## Appendix: Intrinsic resistivity of lithography water from dosed conductivity readings

### Problem

A sample of chilled immersion-lithography water is held at 22 °C. It carries an unknown ionic background. Seven conductivity readings are taken: one on the undosed water (the blank), and one on each of six portions dosed with HCl, KOH or KCl to a final concentration $c_1=$ 200 nmol/L or $c_2=$ 800 nmol/L. The readings below are made for the exercise and rounded to one decimal, in nS/cm.

| Portion | Symbol | No dose | Dose $c_1$ | Dose $c_2$ |
|---|---|---|---|---|
| Blank | $\kappa_0$ | 49.8 | – | – |
| HCl | $\kappa_a$ | – | 102.0 | 332.1 |
| KOH | $\kappa_b$ | – | 72.1 | 213.1 |
| KCl | $\kappa_s$ | – | 78.1 | 162.6 |

Each reading has an independent error of standard deviation $\sigma=$ 0.1 nS/cm, rounding included.

Find the resistivity that the water would have with self-ionisation as its sole ion source, the ion product, the summed molar conductivity of H⁺ and OH⁻, and the background conductivity. Derive their errors.

### Premises and conventions

- The ion product is $K_w=[\mathrm{H^+}][\mathrm{OH^-}]$, a product of concentrations, and $u=\sqrt{K_w}$.
- The molar ionic conductivities $\lambda$ do not depend on concentration. Their sum for the water ions is $\Lambda=\lambda_{\mathrm H}+\lambda_{\mathrm{OH}}$.
- HCl, KOH and KCl dissociate completely.
- The background ions have zero net charge and exchange no protons. They add the same conductivity $\kappa_g$ to every portion.

Without background or dose, charge balance gives $[\mathrm{H^+}]=[\mathrm{OH^-}]=u$. The intrinsic conductivity and resistivity are therefore

$$\kappa_w=\Lambda\sqrt{K_w},\qquad \rho_w=\frac{1}{\Lambda\sqrt{K_w}} .$$

With $\lambda$ in S cm²/mol, concentrations enter in mol/cm³ and $\kappa_w$ results in S/cm.

The blank reads $\kappa_0=\kappa_w+\kappa_g$. This one number cannot separate the two terms, so the doses are needed.

### Removing the background and the counter-ions

In the acid portion, charge balance requires $[\mathrm{H^+}]-[\mathrm{OH^-}]=c$, while the product of the two concentrations stays $u^2$. Hence

$$[\mathrm{H^+}]=s+\frac c2,\qquad [\mathrm{OH^-}]=s-\frac c2,\qquad s=\sqrt{u^2+\frac{c^2}{4}} .$$

In the base portion the two concentrations are exchanged. In the salt portion both equal $u$. The readings are then

$$\kappa_a=\kappa_g+\lambda_{\mathrm H}\left(s+\frac c2\right)+\lambda_{\mathrm{OH}}\left(s-\frac c2\right)+\lambda_{\mathrm{Cl}}c,$$

$$\kappa_b=\kappa_g+\lambda_{\mathrm H}\left(s-\frac c2\right)+\lambda_{\mathrm{OH}}\left(s+\frac c2\right)+\lambda_{\mathrm K}c,$$

$$\kappa_s=\kappa_g+\Lambda u+(\lambda_{\mathrm K}+\lambda_{\mathrm{Cl}})c .$$

The following combination cancels $\kappa_g$, $\lambda_{\mathrm K}$ and $\lambda_{\mathrm{Cl}}$:

$$\Delta=\frac{\kappa_a+\kappa_b-\kappa_s-\kappa_0}{2}=\Lambda(s-u).$$

The data give $\Delta_1=$ 23.10 nS/cm and $\Delta_2=$ 166.4 nS/cm.

### Inversion

Since $\Delta+\kappa_w=\Lambda s$, squaring gives

$$\Delta^2+2\kappa_w\Delta=\frac{\Lambda^2c^2}{4}.$$

This is linear in the two unknowns $\kappa_w$ and $\Lambda^2$. With $r=(c_2/c_1)^2$ and $M=r\Delta_1-\Delta_2$, the equations for the two doses yield

$$\kappa_w=\frac{\Delta_2^2-r\Delta_1^2}{2M},\qquad
\Lambda^2=\frac{4\,\Delta_1\Delta_2(\Delta_2-\Delta_1)}{c_1^2M}.$$

Then $u=\kappa_w/\Lambda$, $K_w=u^2$ and $\kappa_g=\kappa_0-\kappa_w$.

A positive solution requires $c_2/c_1<\Delta_2/\Delta_1<(c_2/c_1)^2$. The measured ratio $\Delta_2/\Delta_1=$ 7.20 lies between the bounds 4.0 and 16.

### Checks on the premises

Two further combinations of the readings must vanish if the model holds, because $\kappa_a-\kappa_b$ and $\kappa_s-\kappa_0$ are both proportional to $c$. With $q=c_2/c_1$ they are

$$t_1=q(\kappa_{a1}-\kappa_{b1})-(\kappa_{a2}-\kappa_{b2}),\qquad
t_2=q(\kappa_{s1}-\kappa_0)-(\kappa_{s2}-\kappa_0).$$

Their standard deviations are $\sigma\sqrt{2q^2+2}$ and $\sigma\sqrt{q^2+1+(q-1)^2}$. The data give $t_1=$ 0.6 ± 0.6 nS/cm and $t_2=$ 0.4 ± 0.5 nS/cm. Both agree with zero within two standard deviations.

### Propagation of reading errors

To first order in the errors, differentiating $\kappa_w$ gives

$$S_1=\frac{\partial\kappa_w}{\partial\Delta_1}=-\frac{r(\Delta_1+\kappa_w)}{M},\qquad
S_2=\frac{\partial\kappa_w}{\partial\Delta_2}=\frac{\Delta_2+\kappa_w}{M}.$$

Here $S_1=$ −5.53 and $S_2=$ 1.05, so an error in $\Delta_1$ counts more than an equal error in $\Delta_2$.

The errors of $\Delta_1$ and $\Delta_2$ are correlated, since both contain the blank. Each of the three dosed readings at $c_j$ enters $\kappa_w$ with weight $\pm S_j/2$, and the blank enters with weight $-(S_1+S_2)/2$. Therefore

$$\sigma_{\kappa_w}=\frac{\sigma}{2}\sqrt{3S_1^2+3S_2^2+(S_1+S_2)^2}.$$

The background contains the blank once more, directly, which changes the last term:

$$\sigma_{\kappa_g}=\frac{\sigma}{2}\sqrt{3S_1^2+3S_2^2+(2+S_1+S_2)^2}.$$

For $\ln\Lambda$ the derivatives with respect to $\Delta_1$ and $\Delta_2$ are

$$A_1=\frac12\left[\frac1{\Delta_1}-\frac1{\Delta_2-\Delta_1}-\frac rM\right],\qquad
A_2=\frac12\left[\frac1{\Delta_2}+\frac1{\Delta_2-\Delta_1}+\frac1M\right].$$

For $\ln u=\ln\kappa_w-\ln\Lambda$ they are $B_j=S_j/\kappa_w-A_j$. Replacing $S_j$ by $A_j$ or $B_j$ in the formula for $\sigma_{\kappa_w}$ gives the relative errors of $\Lambda$ and $u$. The relative error of $K_w$ is twice that of $u$, and the relative error of $\rho_w$ equals that of $\kappa_w$.

The formulas also show why both doses must not be small. For $c\ll u$, $\Delta\to\Lambda c^2/(8u)$, so $r\Delta_1$ and $\Delta_2$ become equal to leading order. Then $M$ vanishes faster than either of them, and $S_1$ and $S_2$ diverge.

How large must the doses be for a required precision of $\kappa_w$? The plot shows $\sigma_{\kappa_w}$ against the smaller dose $c_1$ for three dose ratios, with $u=$ 90.5 nmol/L and $\sigma=$ 0.1 nS/cm held fixed. The error falls as either the dose or the ratio grows; at $c_2/c_1=4$, doubling $c_1$ from 200 nmol/L more than halves it.

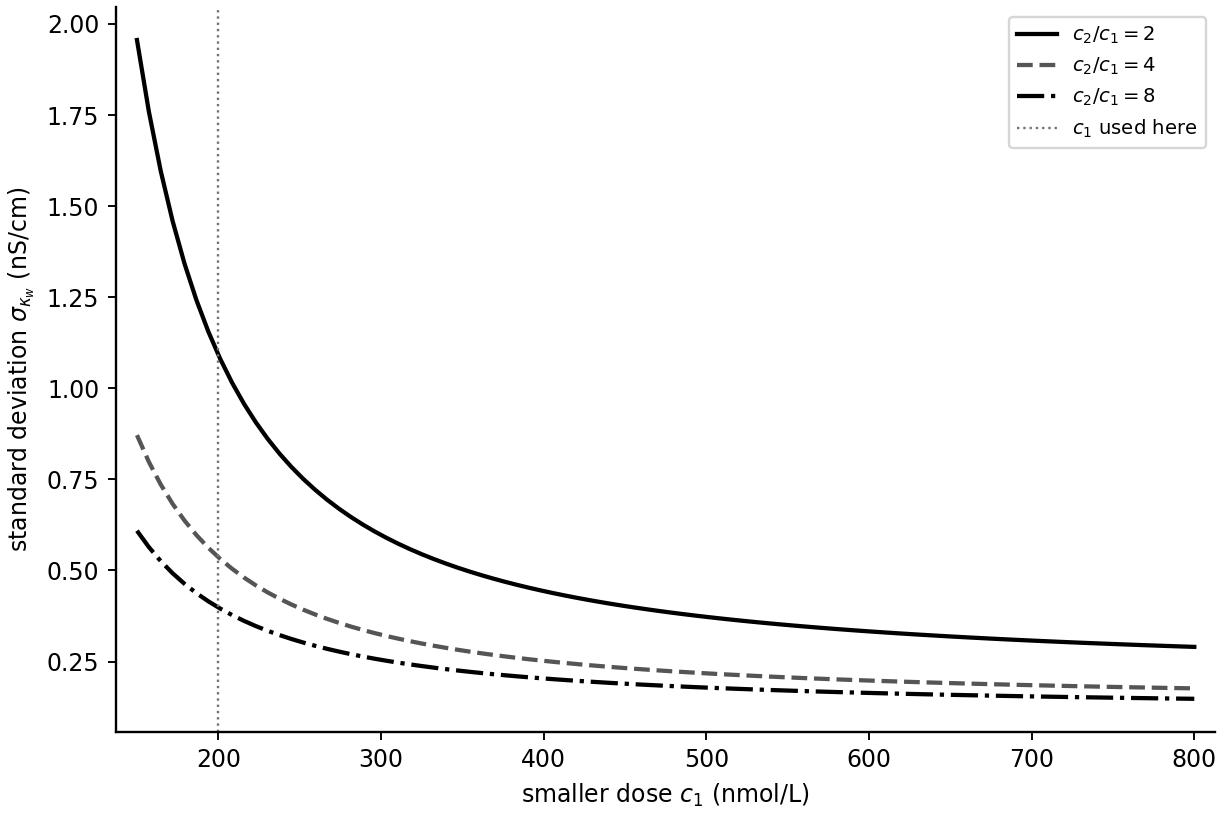

### Dose errors

A common relative error in both concentrations leaves $r$, and hence $\kappa_w$ and $\rho_w$, unchanged. The inferred $\Lambda$ scales as $1/c$ and $K_w$ as $c^2$.

An error in the dose ratio does reach $\kappa_w$. From

$$\frac{\partial\kappa_w}{\partial r}=-\frac{\Delta_1\Delta_2(\Delta_2-\Delta_1)}{2M^2}$$

and $\delta r=2r\eta$, a small relative error $\eta$ in $c_2/c_1$ shifts $\kappa_w$ by $-r\eta\,\Delta_1\Delta_2(\Delta_2-\Delta_1)/M^2$. For $\eta=$ 0.1 % the shift is −0.21 nS/cm.

### Result

The stated errors are standard deviations from the reading errors alone.

| Quantity at 22 °C | Inferred value | Error |
|---|---|---|
| $\kappa_w$ (nS/cm) | 47.1 | 0.5 |
| $\rho_w$ (MΩ cm) | 21.2 | 0.2 |
| $\Lambda$ (S cm²/mol) | 521 | 1 |
| $u=\sqrt{K_w}$ (nmol/L) | 90.5 | 0.8 |
| $-\log_{10}[K_w/(\mathrm{mol/L})^2]$ | 14.087 | 0.008 |
| $\kappa_g$ (nS/cm) | 2.7 | 0.5 |

The background exceeds three times its standard deviation. Taking the blank as intrinsic would give a resistivity of 20.1 MΩ cm, below the inferred limit of 21.2 MΩ cm. The difference is the effect of the background ions on this sample.